Chemical potential of a stressed free surface: a silicon wire with one radius

An atom added to a free solid surface can change both the elastic energy and the surface energy. For a traction-free surface with isotropic surface energy γ, the chemical potential is

μ = μ₀ + Ω (w + γκ).

A straight wire whose shape is described by a single number, its radius, yields this result in closed form. Here the wire is silicon under 1 GPa of uniaxial tension.

1. Conventions

• μ₀ is the chemical potential at a flat, unstressed surface at the same temperature. All energies below are free energies at that fixed temperature.
• Ω is the volume per atom in the unstressed crystal.
• w is the elastic energy per unit unstressed volume, taken at the surface point where the atom is added.
• κ is the sum of the two principal curvatures, positive for a convex solid. A solid cylinder of radius R has κ = 1/R, and a solid sphere has κ = 2/R.
• Lengths, areas and volumes that describe the shape are measured in the unstressed state. γ is the energy per unit of that area and does not depend on strain.
• Strains are small and elasticity is linear. Added atoms continue the existing crystal lattice, so the enlarged body would be stress-free if the load were removed.

2. The model

Take a solid cylindrical wire of radius R and length L with its axis along [100]. Its ends are joined to a loading grip. The joints let the wire contract sideways and contribute no energy that depends on R. The length L is fixed by the number of lattice planes between the joints, so atoms are added to the side surface, evenly around and along the wire.

The wire contains N = πR²L/Ω atoms, with N treated as a continuous variable. Let u be its elongation and E its Young's modulus along the axis. The wire then acts as a spring of stiffness

K = EπR²/L.

The grip is a second spring, of stiffness k, which is relaxed when the elongation equals a setting u₀. A very stiff grip fixes the elongation. A very soft grip with k u₀ = F held constant applies a constant force F.

The total free energy is

G(R, u) = μ₀N + 2πRLγ + ½Ku² + ½k(u₀ − u)².

The four terms are the unstressed crystal, the side surface, the strained wire and the strained grip. The stress in the wire is purely axial, and the normal of the side surface is perpendicular to the axis. The side surface is therefore free of traction.

3. Closed-form solution

Step 1: mechanical equilibrium. Setting ∂G/∂u = 0 gives Ku = k(u₀ − u), so

u = k u₀/(k + K).

This is a minimum, because ∂²G/∂u² = K + k is positive. Inserting it gives

G(R) = μ₀N + 2πRLγ + ½u₀² kK/(k + K).

Step 2: add atoms at fixed u₀ and L. The chemical potential is μ = dG/dN.

Surface term: dN = 2πRL dR/Ω, while the surface energy changes by 2πLγ dR. The ratio is Ωγ/R.

Elastic term: the derivative of ½u₀² kK/(k + K) with respect to K is ½u₀² k²/(k + K)², which equals ½u². Since πR² = NΩ/L, the stiffness is K = ENΩ/L², and dK/dN = EΩ/L². The elastic contribution is therefore

½u² · EΩ/L² = Ω · ½E(u/L)² = Ωw.

With the stress σ = Eu/L, the energy density is w = σ²/(2E), and

μ = μ₀ + Ω [σ²/(2E) + γ/R].

The grip stiffness k has dropped out. At a given stress, the chemical potential does not depend on how the load is applied.

4. Why the elastic term is positive even under constant force

The elastic contribution Ωw is the sum of two parts, which do depend on the grip. Differentiating the two spring energies separately gives, per added atom,

wire: Ωw (k − K)/(k + K)
grip: 2ΩwK/(k + K).

Three cases show the division:

• Rigid grip (k → ∞): wire +Ωw, grip 0. The new atom is strained at fixed elongation.
• Equal stiffness (k = K): wire 0, grip +Ωw.
• Constant force (k → 0 at fixed F): wire −Ωw, grip +2Ωw. The thicker wire stores less energy, but it shortens and pulls back against the load.

The sum is +Ωw in every case. Counting only the energy stored in the wire would give the wrong sign under constant force.

5. Numbers for silicon

The modulus along [100] follows from the cubic elastic constants. Let the axial strain be ε and both transverse strains be ε′. Zero transverse stress requires C12 ε + (C11 + C12) ε′ = 0. Inserting ε′ into σ = C11 ε + 2C12 ε′ gives

E = (C11 − C12)(C11 + 2C12)/(C11 + C12).

The compiled values (Oses 2018, temperature not stated) are C11 = 165.64 GPa and C12 = 63.94 GPa. They give

E = 130 GPa
axial strain σ/E = 0.769 %
w = σ²/(2E) = 3.85 J/cm³.

For the remaining inputs, the model uses an assumed surface energy γ = 1.5 J/m² and an assumed atomic volume Ω = 0.02 nm³. The energies per atom and the radii calculated below are therefore results of the model. For a wire of radius R = 10 nm:

elastic term Ωw = 0.480 meV per atom
curvature term Ωγ/R = 18.7 meV per atom
total μ − μ₀ = 19.2 meV per atom.

At this radius the curvature term is the larger one, by a factor of 39.0. The two terms are equal at the radius

R* = γ/w = 2Eγ/σ² = 390 nm.

Below R* the curvature term is larger, and above it the elastic term is larger. Doubling the stress multiplies Ωw by four and divides R* by four. Replacing tension by compression of equal magnitude leaves w unchanged, because w depends on σ².

The curvature term Ωγ/R is compared with the elastic term Ωw as the wire radius varies, with the stress held at 1 GPa, γ at 1.5 J/m² and Ω at 0.02 nm³. The curvature term falls with increasing radius and crosses the constant elastic term at R*. The total μ − μ₀ follows the curvature term in thin wires and levels off towards the elastic term in thick ones.

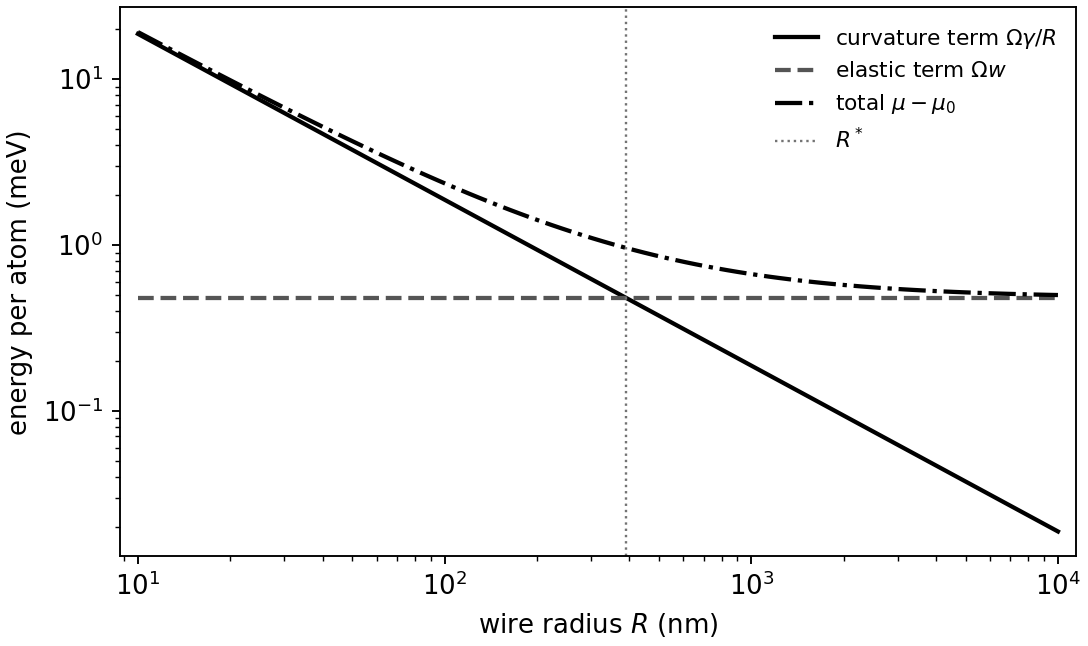

The derivative can also be checked by counting atoms. Let the wire be 200 nm long, so that it holds 3.14 × 10⁶ atoms, and let the grip have the stiffness of the initial wire. Compute G − μ₀N once with 1000 atoms added and once with 1000 atoms removed, at fixed u₀. The difference, divided by the difference in atom number, is 19.2 meV per atom. It agrees with the total above.

6. Comparison with the general statement

Now take a body of any smooth shape, with volume V and free surface S. Its free energy is

G = ∫ (μ₀/Ω + w) dV + γ ∫ dA + energy of the loading device.

Let a thin layer of local thickness h grow on S, with h vanishing at the edge of the free surface. To first order in h, three things change.

• Volume: the new layer contributes ∫ (μ₀/Ω + w) h dA.
• Area: moving the surface outward by h changes its area by ∫ κh dA, which contributes γ ∫ κh dA.
• Displacement: the whole body relaxes slightly. The body was in mechanical equilibrium and S carries no traction, so this relaxation contributes nothing to first order.

The sum is

δG = ∫ (μ₀/Ω + w + γκ) h dA.

The number of atoms added per unit area is h/Ω. Because h can be concentrated around any point of S, the free energy per added atom at that point is μ₀ + Ω(w + γκ).

Inserting w = σ²/(2E) and κ = 1/R into the general statement reproduces the closed-form result term by term. The cancellation of k in the wire is the third point in explicit form: the relaxation of u costs nothing to first order.

7. Concave surface: a tube

A tube with inner radius a and outer radius b tests the sign of κ. Under axial load the stress is again uniform and axial, and both walls are free of traction. The side-surface energy is 2π(a + b)Lγ, and the atom number is N = π(b² − a²)L/Ω.

Adding atoms to the outer wall increases b and enlarges the surface. Adding atoms to the inner wall reduces a and shrinks the surface. Differentiating G for each wall separately gives

μ(outer) = μ₀ + Ω(w + γ/b)
μ(inner) = μ₀ + Ω(w − γ/a).

The inner wall has κ = −1/a, as the sign convention requires. Its chemical potential equals μ₀ when a = γ/w, which is the same length R* as before. The difference μ(outer) − μ(inner) = Ωγ(1/a + 1/b) contains no stress, because w is the same at both walls.

8. Local energy density: a bent beam

In the wire, w is the same everywhere, so the wire cannot distinguish the surface value from the average. A beam in pure bending can. Let the beam have width B, thickness H, length L and second moment of area J = BH³/12, and let a constant moment M act on it. The elastic energy of the beam and its load together is −½M²L/(EJ).

Growing the top face by dH changes this energy by M²L/(2EJ²) · (BH²/4) dH. Dividing by the added volume BL dH gives

M²H²/(8EJ²).

The stress at the top face has magnitude ½MH/J, so this result is exactly σ²/(2E) at that face. The average of w over the thickness is one third of it. The elastic term in μ is thus set by the energy density at the surface.

9. Using the result: two wires that exchange atoms

Let the stressed wire of radius R exchange atoms with an unloaded wire of radius R₂ that has the same γ and Ω. If the radii are equal, each atom that moves from the stressed wire to the unloaded one lowers the free energy by Ωw, to first order. The chemical potentials are equal when

1/R₂ = 1/R + w/γ.

For R = 10 nm at 1 GPa, the model gives R₂ = 9.750 nm. The stress on the first wire has the same effect on μ as this reduction in radius.